\section*{Can two lateral decay lengths give the thickness and permittivity of the nitride under a field plate?}

\subsection*{Question}

I am modelling the off state of a lateral GaN transistor. A metal field plate lies on a silicon nitride layer, the nitride lies on a depleted GaN buffer of thickness $t_2=4\,\mu\mathrm{m}$, and the buffer lies on a conducting back plane. For the buffer I take the relative permittivity $\varepsilon_2=10.4$ (the compiled static value along the $c$ axis, Ioffe Institute), and I assume that it holds in every direction. I know neither the thickness $t_1$ nor the relative permittivity $\varepsilon_1$ of the nitride.

A change of potential at the drain-side edge of the plate dies away under the plate as a sum of exponentials. I have the two longest decay lengths, and also the capacitance per area between the plate and the electron gas in the on state. The values are made for this exercise and rounded as data are. Their errors are independent standard errors.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Error \\
\hline
Longest decay length $\lambda_1$ ($\mu$m) & 1.495 & 0.001 \\
Second decay length $\lambda_2$ ($\mu$m) & 0.738 & 0.001 \\
Capacitance per area $C$ (nF/cm$^2$) & 12.7 & 0.1 \\
\hline
\end{tabular}
\end{center}

For a slab between two conductors I expected $\lambda_n=(t_1+t_2)/(n\pi)$. That gives $t_1=0.697\,\mu\mathrm{m}$ from the first length and $t_1=0.637\,\mu\mathrm{m}$ from the second. The difference is $(0.060\pm0.007)\,\mu\mathrm{m}$, more than five times its error. What is the right relation? Do the data fix $t_1$ and $\varepsilon_1$ separately, and how well?

\subsection*{Answer}

Your formula holds when the two permittivities are equal. For unequal ones, matching the field at the interface gives a transcendental equation for the decay lengths. Your two lengths fix both unknowns through this equation, and the capacitance is left over as a check.

\subsubsection*{1. Model and conventions}

Let $x$ run along the layers, from the edge of the plate at $x=0$ into the covered region $x>0$. Let $z$ run upward along the $c$ axis, with the back plane at $z=0$, the interface at $z=t_2$ and the plate at $z=H=t_1+t_2$. Nothing depends on the third coordinate. The premises are these:

\begin{itemize}
\item The plate and the back plane are ideal conductors at fixed potentials, and both extend over all $x>0$.
\item Each layer is a uniform, linear, isotropic dielectric without mobile charge. The model has no separate barrier layer.
\item The electron gas is a sheet at the interface, conducting in the on state and empty in the off state.
\item Polarisation charge and trapped charge are fixed and independent of $x$.
\end{itemize}

By linearity, the off-state potential is an $x$-independent solution, which carries the fixed charges and the voltages of the two conductors, plus a remainder $\phi$. The remainder obeys $\nabla\cdot(\varepsilon\nabla\phi)=0$, with $\varepsilon(z)$ equal to $\varepsilon_2$ in the buffer and $\varepsilon_1$ in the nitride. It vanishes on both conductors, and we require it to vanish as $x\to\infty$. The fixed charges have dropped out of this problem, so they do not affect the decay lengths.

A product $\phi=e^{-x/\lambda}f(z)$ is a solution if
\begin{equation}\label{eq:sl}
\frac{d}{dz}\left(\varepsilon\frac{df}{dz}\right)+\frac{\varepsilon}{\lambda^2}f=0,
\qquad f(0)=f(H)=0 .
\end{equation}
This is a Sturm--Liouville problem with a positive, piecewise constant coefficient. Its eigenvalues $1/\lambda^2$ are real and simple, and its eigenfunctions are complete and orthogonal with weight $\varepsilon$. Multiplying by $f$ and integrating gives $1/\lambda^2=\int\varepsilon f'^2\,dz/\int\varepsilon f^2\,dz$, so the eigenvalues are positive. Hence
\begin{equation}\label{eq:sum}
\phi(x,z)=\sum_{n=1}^{\infty}A_n\,e^{-x/\lambda_n}f_n(z),
\qquad \lambda_1>\lambda_2>\dots>0 .
\end{equation}
The potential profile at $x=0$ sets the amplitudes $A_n$, and the stack sets the lengths $\lambda_n$. The longest of them, $\lambda_1$, is the lateral screening length.

\subsubsection*{2. The equation for the decay lengths}

Write $u=t_1/\lambda$ and $v=t_2/\lambda$. The solution of \eqref{eq:sl} that vanishes on both conductors is $f=B_2\sin(z/\lambda)$ in the buffer and $f=B_1\sin[(H-z)/\lambda]$ in the nitride. Continuity of $f$ and of $\varepsilon f'$ at the interface requires
\begin{equation}
B_2\sin v=B_1\sin u,
\qquad
\varepsilon_2B_2\cos v=-\varepsilon_1B_1\cos u .
\end{equation}
A nonzero solution exists when the determinant vanishes:
\begin{equation}\label{eq:det}
\varepsilon_1\cos u\,\sin v+\varepsilon_2\sin u\,\cos v=0 .
\end{equation}
Where neither sine is zero, division by $\sin u\sin v$ gives
\begin{equation}\label{eq:cot}
\boxed{\;\varepsilon_1\cot\frac{t_1}{\lambda}+\varepsilon_2\cot\frac{t_2}{\lambda}=0\;}
\end{equation}

For the inversion we need to know which root belongs to which mode. Put $r=\varepsilon_2/\varepsilon_1$ and $D=\cos^2u+r^2\sin^2u$, and define a continuous phase $\psi(u)$, with $\psi(0)=0$, by
\begin{equation}\label{eq:psi}
\sqrt{D}\,\cos\psi=\cos u,
\qquad
\sqrt{D}\,\sin\psi=r\sin u .
\end{equation}
Then $\tan\psi=r\tan u$, and differentiation gives
\begin{equation}\label{eq:dpsi}
\frac{\partial\psi}{\partial u}=\frac{r}{D},
\qquad
\frac{\partial\psi}{\partial r}=\frac{\sin u\cos u}{D}.
\end{equation}
Thus $\psi$ increases with $u$. It equals $u$ at every multiple of $\pi/2$, so $\psi$ and $u$ lie in the same quadrant. With \eqref{eq:psi}, condition \eqref{eq:det} becomes $\sqrt{D}\sin(v+\psi)=0$. The total phase $v+\psi$ rises steadily from zero as $1/\lambda$ grows, so the $n$th mode is the one with
\begin{equation}\label{eq:phase}
\frac{t_2}{\lambda_n}+\psi\!\left(\frac{t_1}{\lambda_n}\right)=n\pi .
\end{equation}

For $n=1$ two positive terms add up to $\pi$. Therefore $v$, $\psi$ and $u$ all lie strictly between $0$ and $\pi$, neither sine vanishes, and the division that led to \eqref{eq:cot} does not lose the slowest mode. Every root of \eqref{eq:cot} is also a root of \eqref{eq:det}. The screening length is therefore the largest $\lambda$ that satisfies \eqref{eq:cot}. The inequality $v<\pi$ also gives the bound $\lambda_1>t_2/\pi$.

\subsubsection*{3. Why your two thicknesses differ}

You computed $n\pi\lambda_n-t_2$, which by \eqref{eq:phase} equals $\lambda_n\psi$. For $r=1$ we have $\psi=u$, and this is $t_1$ for every $n$. Your two values disagree, so the data call for $r\ne1$.

For small $u$ the phase is $\psi=ru+\tfrac13r(1-r^2)u^3+O(u^5)$. In terms of the equivalent thickness $s=rt_1=\varepsilon_2t_1/\varepsilon_1$, and with $u_n=t_1/\lambda_n$, this gives
\begin{equation}\label{eq:series}
n\pi\lambda_n-t_2=s+\frac{s\,(t_1^2-s^2)}{3\lambda_n^2}+t_1\,O(u_n^4).
\end{equation}
To leading order the nitride acts on each mode like an extra thickness $s$ of buffer. The on-state capacitance is that of a parallel-plate capacitor filled with the nitride,
\begin{equation}\label{eq:cap}
C=\frac{\varepsilon_0\varepsilon_1}{t_1}=\frac{\varepsilon_0\varepsilon_2}{s},
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity. At leading order, then, all three data measure the same combination $t_1/\varepsilon_1$. The information that separates $t_1$ from $\varepsilon_1$ begins with the second term of \eqref{eq:series}, which is the term that makes your two thicknesses differ. The inversion below uses the full condition \eqref{eq:phase}, without this expansion.

\subsubsection*{4. Inverting the two lengths}

The phase that each mode gains in the nitride follows from the data and the buffer thickness:
\begin{equation}
p_n=n\pi-\frac{t_2}{\lambda_n},
\qquad p_1=0.4660,\qquad p_2=0.8631.
\end{equation}
Both values lie between $0$ and $\pi/2$. Since $u$ and $\psi$ share a quadrant, $u_1$ and $u_2$ lie in that interval too. This confines the thickness to $0<t_1<\pi\lambda_2/2=1.16\,\mu\mathrm{m}$ and excludes the other branches of the tangent. The two conditions read
\begin{equation}\label{eq:two}
\tan p_n=r\tan\frac{t_1}{\lambda_n},\qquad n=1,2 .
\end{equation}
Their ratio is free of $r$:
\begin{equation}\label{eq:G}
G(t_1)\equiv\frac{\tan(t_1/\lambda_2)}{\tan(t_1/\lambda_1)}=\frac{\tan p_2}{\tan p_1}\equiv Q .
\end{equation}

To count the solutions, differentiate:
\begin{equation}\label{eq:g}
\frac{d\ln G}{d\ln t_1}=\frac1{g_2}-\frac1{g_1},
\qquad
g_n=\frac{\sin2u_n}{2u_n}.
\end{equation}
The function $\sin 2u/(2u)$ is positive and decreasing on $0<u<\pi/2$, and $u_2>u_1$, so $g_2<g_1$ and $G$ increases. It starts from $\lambda_1/\lambda_2$ as $t_1\to0$ and diverges as $t_1\to\pi\lambda_2/2$. Equation \eqref{eq:G} therefore has a single solution if $Q>\lambda_1/\lambda_2$, and none otherwise.

Your data give $Q=2.324$ and $\lambda_1/\lambda_2=2.026$, so the solution exists. Solving \eqref{eq:G} numerically and putting the root into \eqref{eq:two} yields $r=1.428$ and
\begin{equation}\label{eq:sol}
t_1=0.506\,\mu\mathrm{m},
\qquad
\varepsilon_1=\frac{\varepsilon_2}{r}=7.28.
\end{equation}
The equivalent thickness is $s=0.723\,\mu\mathrm{m}$. Both of your estimates lie between $t_1$ and $s$.

\subsubsection*{5. How the errors carry through}

We work to first order in the fractional changes
\begin{equation}
y_n=\frac{\delta\lambda_n}{\lambda_n},\quad
\tau=\frac{\delta t_1}{t_1},\quad
\xi=\frac{\delta\varepsilon_1}{\varepsilon_1},\quad
\beta=\frac{\delta t_2}{t_2},\quad
\gamma=\frac{\delta\varepsilon_2}{\varepsilon_2}.
\end{equation}
They imply $\delta v_n=v_n(\beta-y_n)$, $\delta u_n=u_n(\tau-y_n)$ and $\delta r=r(\gamma-\xi)$. The right side of \eqref{eq:phase} is constant, so with \eqref{eq:dpsi} and $\sin u_n\cos u_n=u_ng_n$ its variation is
\begin{equation}
v_n(\beta-y_n)+\frac{ru_n}{D_n}\left[\tau-y_n+g_n(\gamma-\xi)\right]=0 .
\end{equation}
Solving for $y_n$ gives
\begin{equation}\label{eq:lin}
y_n=a_n\tau+b_n(\gamma-\xi)+(1-a_n)\beta,
\qquad
a_n=\frac{s}{s+D_nt_2},\quad b_n=g_na_n .
\end{equation}
The coefficients of $\tau$ and $\beta$ add up to one, so scaling both thicknesses scales every decay length by the same factor. At the solution \eqref{eq:sol} the values are:

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $u_n$ & $D_n$ & $g_n$ & $a_n$ & $b_n$ \\
\hline
1 & 0.3386 & 1.1147 & 0.9253 & 0.1395 & 0.1291 \\
2 & 0.6859 & 1.4172 & 0.7146 & 0.1131 & 0.0808 \\
\hline
\end{tabular}
\end{center}

First hold the buffer values fixed, $\beta=\gamma=0$. The two equations \eqref{eq:lin} then have the solution
\begin{equation}\label{eq:inv}
\tau=\frac{b_1y_2-b_2y_1}{\Delta},
\qquad
\xi=\frac{a_1y_2-a_2y_1}{\Delta},
\qquad
\Delta=a_1a_2(g_1-g_2).
\end{equation}
Here $\Delta=0.00333$, and in numbers
\begin{equation}
\tau=38.8\,y_2-24.3\,y_1,
\qquad
\xi=42.0\,y_2-34.0\,y_1 .
\end{equation}
A fractional error in either length is thus magnified more than twentyfold in both unknowns.

Let $w_1=0.067\,\%$ and $w_2=0.136\,\%$ be the relative standard errors of the two lengths. Because these errors are independent, their contributions add in the variances and in the covariance:
\begin{align}
\sigma_\tau^2&=\frac{b_2^2w_1^2+b_1^2w_2^2}{\Delta^2},
\qquad
\sigma_\xi^2=\frac{a_2^2w_1^2+a_1^2w_2^2}{\Delta^2},\label{eq:var}\\
\operatorname{cov}(\tau,\xi)&=\frac{a_2b_2w_1^2+a_1b_1w_2^2}{\Delta^2}.
\end{align}
This gives $\sigma_\tau=5.5\,\%$ and $\sigma_\xi=6.1\,\%$, that is,
\begin{equation}
t_1=(0.506\pm0.028)\,\mu\mathrm{m},
\qquad
\varepsilon_1=7.28\pm0.45.
\end{equation}
The second length contributes the larger part of both variances.

The correlation coefficient is $\operatorname{cov}(\tau,\xi)/(\sigma_\tau\sigma_\xi)=0.997$: an error that makes the nitride thicker also raises its permittivity. The fractional change of the ratio $\varepsilon_1/t_1$ is $\xi-\tau$, and \eqref{eq:inv} gives its variance as
\begin{equation}\label{eq:ratio}
\sigma_{\xi-\tau}^2=\frac{(a_2-b_2)^2w_1^2+(a_1-b_1)^2w_2^2}{\Delta^2}.
\end{equation}
The result, $\sigma_{\xi-\tau}=0.78\,\%$, is less than a fifth of either separate error.

To test the linearisation, solve \eqref{eq:G} again with $\lambda_2$ shifted by one standard error. Raising $\lambda_2$ increases $t_1$ by 25.6 nm, and lowering it decreases $t_1$ by 27.7 nm. The linear formula gives 26.6 nm, within a tenth of both.

Solving \eqref{eq:G} amounts to finding where the two conditions \eqref{eq:two} cross, and the figure shows each as the equivalent thickness $s=t_1\tan p_n/\tan(t_1/\lambda_n)$ that it requires at a trial $t_1$, with $t_2=4\,\mu\mathrm{m}$ held fixed. The curves meet at $t_1=0.506\,\mu\mathrm{m}$, and lowering or raising $\lambda_2$ by only $0.001\,\mu\mathrm{m}$ slides the crossing along the nearly flat curve of $\lambda_1$ to $0.478$ or $0.532\,\mu\mathrm{m}$, with little change in $s$. For $\varepsilon_2=10.4$, the capacitance gives through \eqref{eq:cap} the horizontal line $s=0.725\,\mu\mathrm{m}$, which passes close to the crossing but does not by itself fix $t_1$.

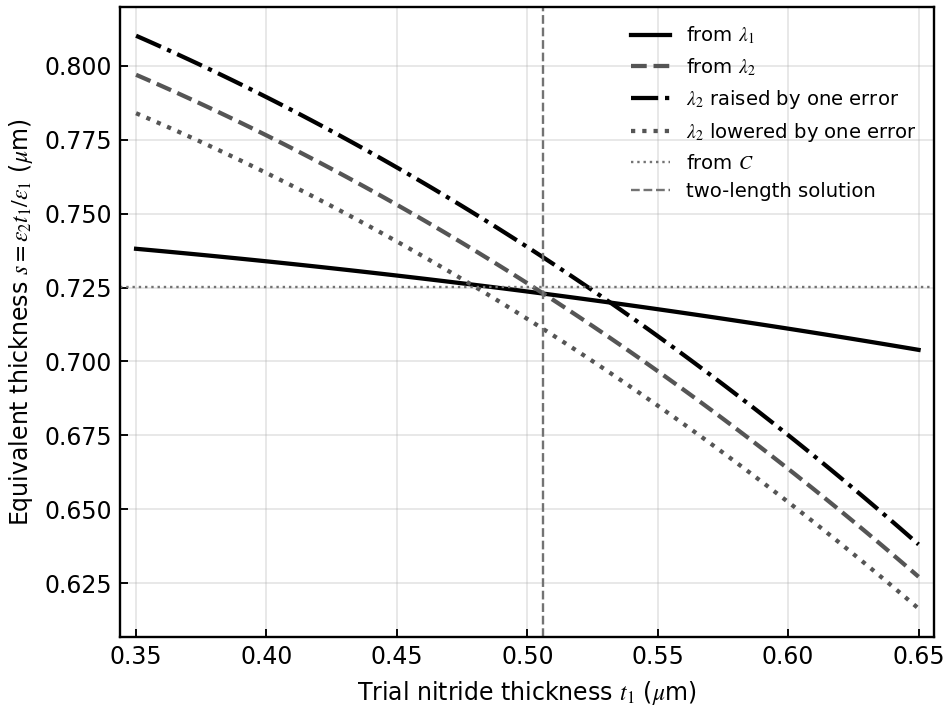

The same formulas show how the errors grow for a thinner nitride. Let $t_1/t_2\to0$ at fixed $r$. Then $u_n\simeq n\pi t_1/t_2$, and both $a_n$ and $b_n$ approach $rt_1/t_2$. From $g_n\simeq1-\tfrac23u_n^2$ we get $g_1-g_2\simeq2\pi^2(t_1/t_2)^2$, and \eqref{eq:inv} and \eqref{eq:var} become
\begin{equation}
\Delta\simeq2\pi^2r^2\left(\frac{t_1}{t_2}\right)^4,
\qquad
\sigma_\tau\simeq\sigma_\xi\simeq\frac{\sqrt{w_1^2+w_2^2}}{2\pi^2r}\left(\frac{t_2}{t_1}\right)^3 .
\end{equation}
In this limit, halving the nitride thickness at fixed $w_1$ and $w_2$ multiplies both relative errors by eight.

\subsubsection*{6. Bringing in the capacitance}

The capacitance has not entered \eqref{eq:sol}, so it tests the model. Equations \eqref{eq:cap} and \eqref{eq:ratio} predict $C_*=(12.74\pm0.10)$ nF/cm$^2$. Your reading has the relative error $w_3=0.79\,\%$ and departs from the prediction by $y_3=C/C_*-1=-0.29\,\%$. The standard error of this departure is $(\sigma_{\xi-\tau}^2+w_3^2)^{1/2}=1.11\,\%$, so the three data agree within one standard error.

To use all three together, let $\tau$ and $\xi$ now denote corrections to \eqref{eq:sol}. That solution reproduces both lengths, so weighted least squares amounts to minimising
\begin{equation}
\chi^2=\sum_{n=1}^{2}\frac{(a_n\tau-b_n\xi)^2}{w_n^2}+\frac{(\xi-\tau-y_3)^2}{w_3^2}.
\end{equation}
Define
\begin{equation}
J=\begin{pmatrix}a_1/w_1&-b_1/w_1\\ a_2/w_2&-b_2/w_2\\ -1/w_3&1/w_3\end{pmatrix},
\qquad
\mathbf d=\begin{pmatrix}0\\0\\y_3/w_3\end{pmatrix}.
\end{equation}
Setting the gradient of $\chi^2$ to zero gives
\begin{equation}
\begin{pmatrix}\tau\\ \xi\end{pmatrix}=VJ^{\mathsf T}\mathbf d,
\qquad
V=(J^{\mathsf T}J)^{-1}.
\end{equation}
Each datum has been divided by its own standard error, so the scaled data have the unit matrix as their covariance. The covariance of the estimates is then $VJ^{\mathsf T}JV=V$. The outcome is
\begin{equation}\label{eq:final}
\boxed{\;t_1=(0.502\pm0.023)\,\mu\mathrm{m},
\qquad
\varepsilon_1=7.21\pm0.36\;}
\end{equation}
with $\chi^2=0.07$ for one degree of freedom. The capacitance lowers the relative error of the thickness from $5.5\,\%$ to $4.6\,\%$.

If you had $\lambda_1$ and $C$ but not $\lambda_2$, substituting $\xi=\tau+\delta C/C$ into \eqref{eq:lin} would give
\begin{equation}
\tau=\frac{y_1+b_1\,\delta C/C}{a_1-b_1},
\qquad
\sigma_\tau=\frac{\sqrt{w_1^2+b_1^2w_3^2}}{a_1-b_1}=11.7\,\% ,
\end{equation}
evaluated at \eqref{eq:sol}. With your errors, the second decay length is therefore a better partner for $\lambda_1$ than the capacitance is.

\subsubsection*{7. Dependence on the buffer values}

The errors in \eqref{eq:final} take $t_2$ and $\varepsilon_2$ as known. To see how the two-length solution responds to them, set $y_1=y_2=0$ in \eqref{eq:lin} and solve for $\tau$ and $\xi$:
\begin{align}
\tau&=\frac{b_2(1-a_1)-b_1(1-a_2)}{\Delta}\,\beta=-13.5\,\beta,\\
\xi&=\gamma+\frac{a_2-a_1}{\Delta}\,\beta=\gamma-7.9\,\beta .
\end{align}
An error in $\varepsilon_2$ passes unchanged into the relative error of $\varepsilon_1$ and leaves $t_1$ alone, because the lengths depend on the permittivities through $r$. An error in $t_2$ is magnified: a shift of 16 nm in the buffer thickness moves $t_1$ by the whole standard error found from the two lengths.

The assumed isotropy can be examined in the same way. Let the buffer have permittivity $\varepsilon_2$ along $z$ and $\kappa\varepsilon_2$ along $x$. Its field equation becomes $\kappa\,\partial_x^2\phi+\partial_z^2\phi=0$, and its mode profile becomes $\sin(\sqrt\kappa\,z/\lambda)$. The matching conditions keep their form, with
\begin{equation}
t_2\to\sqrt\kappa\,t_2,\qquad \varepsilon_2\to\sqrt\kappa\,\varepsilon_2 .
\end{equation}
To first order this is $\beta=\gamma=(\kappa-1)/2$, so an anisotropy of $|\kappa-1|=0.8\,\%$ also moves $t_1$ by that standard error. The values \eqref{eq:final} are thus parameters of the isotropic two-layer model with the stated buffer.

\subsubsection*{8. What the length means for the plate}

In \eqref{eq:sum}, each higher mode falls relative to the first as $\exp[-x(1/\lambda_n-1/\lambda_1)]$. Provided $A_1\ne0$, the disturbance and its lateral field $-\partial_x\phi$ therefore decay as $e^{-x/\lambda_1}$ far from the edge. In your stack they drop tenfold over each further distance $\lambda_1\ln10=3.44\,\mu\mathrm{m}$ under the plate.

Since $a_1>0$, thinning the nitride shortens this distance, by $0.14\,\%$ for each per cent of thickness at the solution \eqref{eq:sol}. The bound $\lambda_1>t_2/\pi=1.27\,\mu\mathrm{m}$ limits the gain: with this buffer, no choice of nitride thickness or permittivity brings the distance for a tenfold drop of the slowest mode below $2.93\,\mu\mathrm{m}$.